Thermal runaway threshold of reverse leakage: comments in the margin

THE RESULT UNDER COMMENT

A reverse-biased metal–semiconductor rectifier heats itself by its own leakage. Let T be the junction temperature, T_a the ambient temperature, R_th the thermal resistance between them, V_R the reverse voltage and φ the barrier height. The branch of stable steady states ends at the temperature T_c that satisfies

T_c − T_a = 1 / [2/T_c + qφ/(kT_c²)].

If the product R_th V_R exceeds the value that belongs to T_c, the model has no steady state.

Comment 1. Signs, symbols and premises

V_R and I_R are positive magnitudes of the reverse voltage and reverse current. The charge q is positive, φ is in volts, and qφ is an energy measured from the metal Fermi level to the top of the barrier. All temperatures are absolute. The abbreviation

b = qφ/k

is a temperature.

The premises are these.
(a) The semiconductor is n-type, and the leakage is thermionic emission of electrons from the metal over the barrier.
(b) The junction has one uniform temperature T and a constant heat capacity C.
(c) Heat leaves at the rate (T − T_a)/R_th, with constant R_th.
(d) The source holds V_R constant, and the whole power V_R I_R becomes heat in the junction.
(e) φ depends neither on T nor on V_R. Comment 11 relaxes this premise.

Comment 2. At "its own leakage": where the factor T² comes from

Take a parabolic conduction band with isotropic mass m. An electron of momentum p at the top of the barrier has energy qφ + p²/2m above the metal Fermi level. For qφ ≫ kT its occupation is the Boltzmann factor of that energy. There are 2/h³ states per unit volume of phase space, spin included. Let x point into the semiconductor, and let every electron with p_x > 0 cross. The emitted current density is then

J = q (2/h³) ∫ (p_x/m) exp[−(qφ + p²/2m)/kT] dp_x dp_y dp_z, with p_x > 0.

The integral factorises. The two transverse directions together give

[∫ exp(−p_y²/2mkT) dp_y]² = 2πmkT,

and the forward direction gives

∫₀^∞ (p_x/m) exp(−p_x²/2mkT) dp_x = kT.

One power of T comes from the transverse momenta and one from the forward flux. Hence

J = A* T² exp(−b/T), with A* = 4πqmk²/h³.

Electrons also cross from the semiconductor to the metal. Under reverse bias the electron Fermi level of the semiconductor lies qV_R below that of the metal, so this counterflow is J exp(−qV_R/kT). For qV_R ≫ kT it is dropped. With junction area A,

I_R(T) = A A* T² exp(−b/T).

Comment 3. At "steady state": the equation behind the words

Conservation of energy for the junction reads

C dT/dt = V_R I_R(T) − (T − T_a)/R_th.

Multiply by R_th and define the thermal time τ = R_th C and the load

Λ = R_th V_R A A*.

Then

τ dT/dt = Λ T² exp(−b/T) − (T − T_a).

The load has the unit 1/K. It collects every parameter that scales the heating without changing its temperature dependence. A steady state has dT/dt = 0. Its heating term is positive, so it has T > T_a.

Comment 4. At "stable": a balance of slopes

Let T_s be a steady state, and put T = T_s + δ with small δ. To first order in δ,

τ dδ/dt = −(1 − S) δ, with S = R_th V_R (dI_R/dT) at T_s.

S is the feedback gain. One kelvin of extra temperature produces extra power, and that power alone would raise the temperature by S kelvin. The disturbance decays for S < 1 and grows for S > 1.

To evaluate S, take the logarithm of the leakage law:

ln I_R = constant + 2 ln T − b/T.

Its derivative is

d ln I_R/dT = 2/T + b/T².

The second term is positive because the derivative of −1/T is +1/T². Since dI_R/dT = I_R · d ln I_R/dT, and since R_th V_R I_R = T_s − T_a in the steady state,

S = (T_s − T_a)(2/T_s + b/T_s²).

The load has dropped out. Whether a steady state is stable can therefore be read from its temperature, the ambient temperature and the barrier.

Comment 5. At "T_c − T_a = 1/[…]": the equation is implicit, but it can be solved

The stated condition is S = 1. Its right-hand side contains the unknown T_c. Multiply by the bracket and by T_c²:

(T_c − T_a)(2T_c + b) = T_c².

Expand and collect:

Q(T_c) = 0, with Q(T) = T² + (b − 2T_a)T − bT_a.

The discriminant simplifies, because the terms in bT_a cancel:

(b − 2T_a)² + 4bT_a = b² + 4T_a².

The product of the two roots is −bT_a, which is negative, so one root is positive and the other is negative. The positive one is

T_c = T_a − b/2 + √(T_a² + b²/4).

The rise above ambient is a difference of two large terms when b ≫ T_a. Multiplying and dividing by the sum of these terms gives the equivalent form

T_c − T_a = T_a² / [b/2 + √(T_a² + b²/4)].

The denominator exceeds b, so the rise is smaller than T_a²/b = kT_a²/(qφ). The temperature T_c contains neither V_R, R_th, A nor A*. These parameters decide whether the device reaches T_c, and they do not move it.

Comment 6. At "ends": why the slope condition is also a limit on the load

S = 1 is a local condition. That it marks the largest load with a steady state needs a separate argument. Solve the steady-state equation for the load:

Λ = g(T), with g(T) = (T − T_a) exp(b/T)/T².

Every T > T_a is a steady state for one load, namely g(T). The number of steady states at a given load is the number of times g takes that value. Differentiation gives

dg/dT = −Q(T) exp(b/T)/T⁴,

with the same Q as in Comment 5. At the ambient temperature Q(T_a) = −T_a², which is negative. Q has one positive root, T_c, and is positive above it. So g rises from zero at T_a to a maximum at T_c and falls afterwards. At high temperature exp(b/T) tends to 1 and g tends to zero as 1/T.

The maximum follows from (T_c − T_a)/T_c² = 1/(2T_c + b):

g_max = exp(b/T_c)/(2T_c + b).

There are three cases.
Λ < g_max: two steady states, T_1 < T_c < T_2.
Λ = g_max: one steady state, T_c.
Λ > g_max: no steady state.

The gain can be written with the same polynomial, 1 − S = −Q(T_s)/T_s². Hence S < 1 at T_1 and S > 1 at T_2. The cooler state is stable and the hotter one is unstable.

In the original parameters the threshold is

(R_th V_R)_max = (T_c − T_a)/I_R(T_c).

Comment 7. At "stable steady state", once more: T_c itself is a borderline case

At T_c the linear term of Comment 4 vanishes, so the full equation must decide. Written with g, it is

τ dT/dt = T² exp(−b/T) [Λ − g(T)].

The factor before the bracket is positive, so the sign of the bracket gives the direction of motion. At Λ = g_max the bracket is positive on both sides of T_c. A junction slightly cooler than T_c warms towards T_c, and a junction slightly hotter warms away from it. T_c is thus the end point of the stable branch, approached by T_1 as the load rises to g_max, and it is not itself stable against a disturbance upwards.

The same equation gives the fate of every start when Λ < g_max. A junction switched on at T_a warms to T_1. A junction between T_1 and T_2 cools to T_1. A junction above T_2 warms further. At that load the junction therefore returns to T_1 from any temperature between T_1 and T_2, but not from T_2 itself or above.

Comment 8. How the stable state approaches the threshold

At T_c the first derivative of ln g vanishes. The second derivative, with 1/(T_c − T_a) replaced by 2/T_c + b/T_c², is −κ, where

κ = (2T_c² + 2bT_c + b²)/T_c⁴.

Near the maximum, ln(Λ/g_max) = −κ(T − T_c)²/2 to leading order. For a small relative margin ε = 1 − Λ/g_max the two steady states are therefore

T_1,2 = T_c ∓ √(2ε/κ), to leading order in √ε.

The distance to T_c shrinks as the square root of the margin, so dT_1/dΛ diverges at the threshold. The relaxation time τ/(1 − S) at T_1 diverges there as well, since 1 − S tends to zero.

Comment 9. At "no steady state": what the temperature does instead

Let Λ > g_max and let the junction start at T_a. Then Λ − g(T) is at least Λ − g_max, which is positive, so T rises without a halt. Separating the variables gives a bound on the time t needed to reach a temperature T:

t ≤ [τ/(Λ − g_max)] ∫ exp(b/T′)/T′² dT′, from T_a to T.

The integrand is the derivative of −exp(b/T′)/b. Extending the upper limit to infinity gives

t < τ [exp(b/T_a) − 1] / [b(Λ − g_max)].

The bound does not depend on T. Within the model the temperature thus diverges in a finite time.

Comment 10. The factor T² decides whether a hot stable state exists

Replace the leakage law by a constant times exp(−b/T). The gain becomes b(T − T_a)/T², and S = 1 now reads

T² − bT + bT_a = 0.

For b > 4T_a both roots are positive:

T = [b ± √(b² − 4bT_a)]/2.

The gain exceeds 1 between them and is below 1 above the upper root. The load function is now (T − T_a) exp(b/T), which grows without bound at high temperature. A load beyond its first maximum then has a steady state above the upper root, and that state is stable. With this law, passing the threshold would mean a jump to a distant hot state.

The T² law removes that state. Its heating grows as T² at high temperature, while the heat loss grows as T. Above the threshold there is no steady state at all, because g_max is the largest value of g (Comment 6).

Comment 11. At "φ": which barrier belongs in the formula

Suppose the barrier falls linearly with temperature, qφ(T) = qφ₀ − akT, with a dimensionless constant a. Then

exp[−qφ(T)/kT] = exp(a) exp(−qφ₀/kT).

The linear part becomes a constant factor, which multiplies A* and disappears from d ln I_R/dT. So T_c contains φ₀, the barrier extrapolated linearly to T = 0, while g_max is to be compared with a load increased by the factor exp(a).

Suppose instead that φ depends on V_R. The derivation differentiates with respect to T at fixed V_R, so the formula for T_c holds at each voltage with φ(V_R). The threshold for R_th at that voltage is (T_c − T_a)/[V_R I_R(T_c)]. The limit then no longer depends on R_th and V_R through their product alone, because V_R also enters through b.

Comment 12. The threshold in terms of the cold leakage

Let G = I_R(T_c)/I_R(T_a) be the growth of the leakage between ambient and threshold. With x = T_a/b and s = 1/[1/2 + √(1/4 + x²)], Comment 5 gives T_c/T_a = 1 + sx, and therefore

ln G = 2 ln(1 + sx) + s/(1 + sx).

For small x, s tends to 1 and

ln G = 1 + x + terms of order x².

In the limit of a high barrier the leakage at the threshold is e times the cold leakage. Dividing the permitted rise by G gives the threshold for the temperature rise computed without feedback:

R_th V_R I_R(T_a) = (T_c − T_a)/G.

For x → 0 the right-hand side approaches kT_a²/(e qφ), where e is the base of natural logarithms.

Comment 13. How the limit moves with barrier and ambient

The maximum of g depends on b and T_a both directly and through T_c. Since dg/dT = 0 at T_c, the shift of T_c does not contribute to first order. It remains to differentiate ln g = ln(T − T_a) + b/T − 2 ln T at fixed T:

∂ ln g_max/∂b = 1/T_c,
∂ ln g_max/∂T_a = −1/(T_c − T_a).

A higher barrier lowers the permitted rise but raises the permitted load. The first statement follows from Comment 5, where the denominator grows with b. The second follows from the positive sign of 1/T_c. A higher ambient temperature lowers the permitted load, and the scale of this change is the permitted rise itself.

Comment 14. Numbers for a low-drop silicon rectifier

Take a model rectifier on n-type silicon with a barrier of 0.55 V in an ambient of 330 K. Its area is 4 mm², the reverse voltage is 20 V and the thermal resistance is 100 K/W. The emission mass is assumed, with m/m_e = 1. The currents, powers and loads below rest on this assumption and belong to the model. The value of T_c does not depend on it.

The barrier temperature is b = 6382 K. The closed form of Comment 5 gives

T_c = 347.0 K and T_c − T_a = 17.0 K.

The Richardson constant of the model is A* = 120 A/(cm² K²). The leakage is 2.09 mA at ambient temperature and 5.95 mA at T_c, a growth by the factor G = 2.85. At T_c the ratio qV_R/kT_c is 669, so the counterflow dropped in Comment 2 is a fraction exp(−669) of the emitted current.

The power at the threshold is V_R I_R(T_c) = 119 mW. The largest thermal resistance with a steady state at this voltage is

R_th,max = (T_c − T_a)/[V_R I_R(T_c)] = 143 K/W.

The given thermal resistance is smaller, so two steady states exist. Solving the balance of Comment 3 numerically gives:

Stable state: T_1 = 336.2 K, with gain S = 0.39.
Unstable state: T_2 = 367.8 K, with gain S = 2.0.

Which steady-state temperatures does a given thermal resistance allow? The curve gives the value R_th = (T − T_a)/[V_R I_R(T)] that belongs to each steady-state temperature T, with V_R = 20 V, T_a = 330 K, φ = 0.55 V, an area of 4 mm² and m/m_e = 1 held fixed. The line at 100 K/W cuts it at T_1 on the stable branch and at T_2 on the unstable one; the two branches meet in the maximum at T_c, and a line above that maximum would meet no steady state.

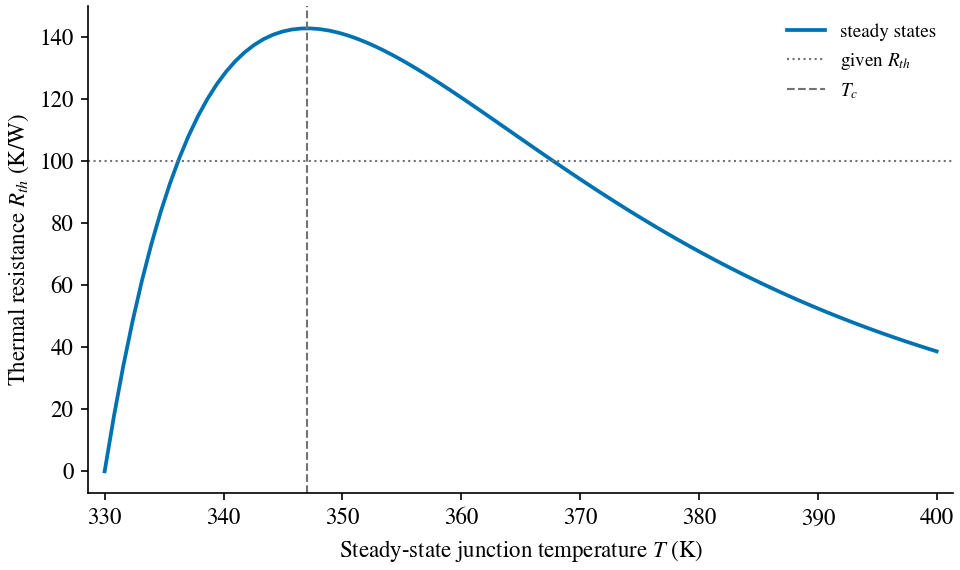

Without feedback the rise would be R_th V_R I_R(T_a) = 4.17 K. With feedback it is 6.18 K. The threshold for the rise computed without feedback is (T_c − T_a)/G = 5.96 K.

At fixed φ and the given thermal resistance, the limiting reverse voltage is 28.6 V. The logarithmic derivative of the permitted load with respect to ambient temperature is −0.0588 per kelvin. For this model rectifier, switched on at ambient temperature, thermal runaway at 20 V therefore occurs when the thermal resistance exceeds 143 K/W, and the stable branch ends 17.0 K above ambient.